## Appendix: The cancelled logarithm in loop ripening

Perfect interstitial loops that exchange interstitials without net loss coarsen, to leading order, as $r_c^2=Kt/2$. Here $r_c$ is the radius at which a loop neither grows nor shrinks. One assumption behind this law is that the logarithm in the line energy of a loop cancels the logarithm in its capture rate. The cancellation is complete only at $r=r_c$. This appendix derives the first correction that the remainder produces.

### Premises and conventions

The loops are circular and pure prismatic, with radius $r$ and Burgers vector of length $b$, in an elastically isotropic crystal with shear modulus $\mu$, Poisson ratio $\nu$ and atomic volume $\Omega$. They are far apart and do not interact elastically. Diffusion is quasi-steady, and the number of interstitials stored in loops is conserved. The loops are unfaulted, so their energy has no stacking-fault term. One core radius $r_0\ll r$ serves both the energy and the capture problem, with the core energy absorbed in it. Write

$$L(r)=\ln\frac{8r}{r_0},\qquad \Lambda=L(r_c).$$

### Where the assumption enters

The loop energy is

$$E=\frac{\mu b^2 r}{2(1-\nu)}\,[L(r)-1],$$

and the loop holds $n=\pi r^2b/\Omega$ interstitials. Hence

$$\frac{1}{kT}\frac{dE}{dn}=\frac{A\,L(r)}{r},\qquad A=\frac{\mu b\Omega}{4\pi(1-\nu)kT}.$$

The interstitial concentration in equilibrium with the loop is $C_I^*\exp(AL/r)$, where $C_I^*$ is the equilibrium concentration in the loop-free crystal. For $AL/r\ll1$ it becomes $C_I^*(1+AL/r)$.

A thin torus has the capture radius $\pi r/L(r)$. With mean concentration $\bar C$ and interstitial diffusivity $D_I$, the loop therefore gains

$$\frac{dn}{dt}=4\pi D_I\,\frac{\pi r}{L(r)}\left[\bar C-C_I^*\left(1+\frac{AL(r)}{r}\right)\right].$$

Since growth vanishes at $r_c$, $\bar C=C_I^*(1+A\Lambda/r_c)$. Using $dn/dt=(2\pi rb/\Omega)\,dr/dt$,

$$\frac{dr}{dt}=K\left[\frac{1}{r_c}\frac{\Lambda}{L(r)}-\frac1r\right],\qquad K=\frac{\mu\Omega^2D_IC_I^*}{2(1-\nu)kT}.$$

The logarithm has cancelled in the term $1/r$, but the supersaturation term retains the ratio $\Lambda/L(r)$. The leading-order law sets this ratio to 1.

### The first correction

Let $u=r/r_c$. Then $L(r)=\Lambda+\ln u$, and at fixed $u$

$$\frac{\Lambda}{L(r)}=1-\frac{\ln u}{\Lambda}+O(\Lambda^{-2}).$$

Loops larger than $r_c$ thus grow more slowly than the leading-order law says. Define $q=(r_c/K)\,dr_c/dt$. The scaled radius obeys

$$\frac{r_c^2}{K}\frac{du}{dt}=V(u)=1-\frac{\ln u}{\Lambda}-\frac1u-qu.$$

Because $d\Lambda^{-1}/d\ln r_c=-\Lambda^{-2}$, the drift of $\Lambda$ enters at second order, and $\Lambda$ is held fixed here. The Lifshitz–Slyozov selection is taken as a premise: $V$ has a double root at the cutoff of the size distribution. This is equivalent to

$$q=\max_u\left[\frac1u-\frac1{u^2}-\frac{\ln u}{\Lambda u}\right].$$

Without the last term the maximum is $q=1/4$ at $u=2$. To first order, the maximum changes by the value of the added term at the old position, $-\ln2/(2\Lambda)$. Therefore

$$\frac{dr_c^2}{dt}=2Kq=\frac K2\left(1-\frac{2\ln2}{\Lambda}\right).$$

Integration at late times, with the initial radius dropped, gives to the same order

$$\boxed{\,r_c^2=\frac{Kt}{2}\left(1-\frac{2\ln 2}{\Lambda}\right)\,}$$

with $\Lambda$ taken at time $t$. Setting the derivative of the bracket in $q$ to zero gives the shifted cutoff,

$$\frac{r_{\max}}{r_c}=2\left(1-\frac{1-\ln2}{\Lambda}\right).$$

### Mean radius and loop density

Conservation of $\sum r^2$ requires $\sum r\,dr/dt=0$, so that $\langle u\rangle-\langle u\ln u\rangle/\Lambda=1$. To first order the second average may be taken over the leading-order distribution $h(u)$. There $V=-(2-u)^2/(4u)$. The loop density scales as $r_c^{-2}$, so continuity reads $(hV)'=h/2$. Its normalised solution is

$$h(u)=\frac{8u}{(2-u)^4}\exp\left(-\frac{2u}{2-u}\right),\qquad 0<u<2.$$

With $z=2u/(2-u)$, the weight $h\,du$ becomes $\tfrac14z(z+2)e^{-z}dz$, and

$$\beta=\langle u\ln u\rangle=\frac12\int_0^\infty z^2e^{-z}\ln\frac{2z}{z+2}\,dz=1-\gamma_E-e^2E_1(2),$$

where $\gamma_E$ is Euler's constant and $E_1(2)=\int_2^\infty e^{-y}\,dy/y$. The value is $\beta=$ 0.0615, and

$$\langle r\rangle=r_c\left(1+\frac{\beta}{\Lambda}\right).$$

The equality of mean and critical radius therefore also depends on the cancelled logarithm.

The loop density is proportional to $1/(r_c^2\langle u^2\rangle)$. Its prefactor depends on time through $\Lambda$ alone, and $d\Lambda^{-1}/d\ln t$ is of order $\Lambda^{-2}$. The decay exponent of the density thus remains $-1$ to first order in $1/\Lambda$.

### Size at the anneal temperature

Consider a model semiconductor held at 1050 °C for 10 h, with all loops perfect from the start. Its assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $\mu$ | 60 GPa |
| $\nu$ | 0.25 |
| $\Omega$ | 0.02 nm³ |
| $b$ | 0.4 nm |
| $r_0$ | 0.4 nm |
| $D_IC_I^*$ | 10⁸ cm⁻¹ s⁻¹ |

These give $K=$ 8.76 nm²/s. The leading-order law yields $r_c=$ 397 nm. Solving the corrected law together with $\Lambda=\ln(8r_c/r_0)$ yields $r_c=$ 365 nm and $\Lambda=$ 8.90.

| Quantity | Relative change from leading order |
|---|---|
| $r_c^2$ at given time | −15.6 % |
| $r_c$ at given time | −8.12 % |
| $r_{\max}/r_c$ | −3.45 % |
| $\langle r\rangle/r_c$ | +0.691 % |

Keeping the full ratio $\Lambda/L(r)$ at this fixed $\Lambda$, and maximising numerically, lowers $q$ by 14.4 %, against 15.6 % from the first-order formula.

The growth rate of $r_c^2$ relative to the leading-order law, $4q$, is plotted against $\Lambda$, which is held fixed in each maximisation. The first-order formula lies below the result with the full ratio throughout the range shown, and the gap between them narrows as $\Lambda$ grows. Both curves rise towards the leading-order value 1 but remain visibly below it, including at the model's $\Lambda=$ 8.90.

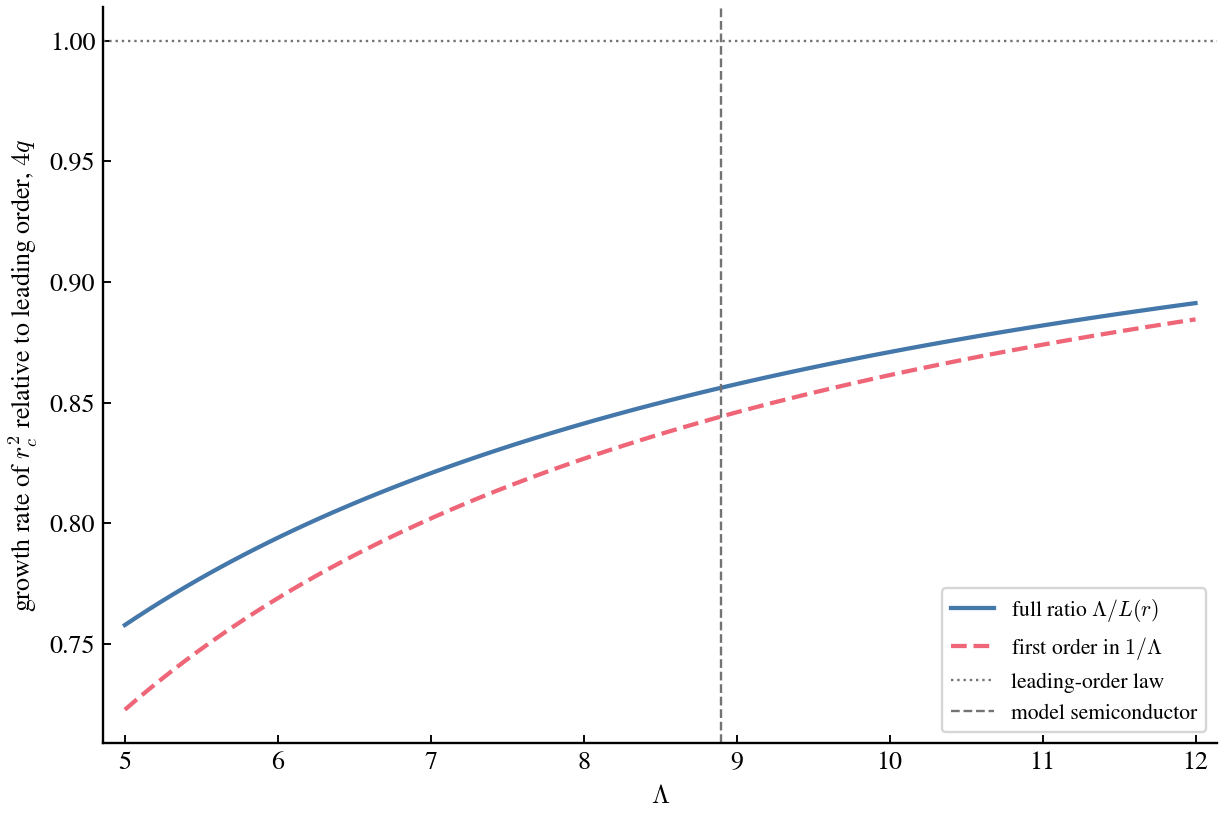

The linearisation has its own small parameter, $A\Lambda/r_c$. In the model it equals 0.0680, below one tenth at the critical radius; for smaller loops the linearisation remains a premise. Relative to $1/\Lambda$ this parameter is $A\Lambda^2/r_c$, which tends to zero as $r_c$ grows. The logarithmic parameter decays more slowly: halving $1/\Lambda$ from its value here requires $r_c$ to grow by the factor $e^{\Lambda}=8r_c/r_0$, which is 7300.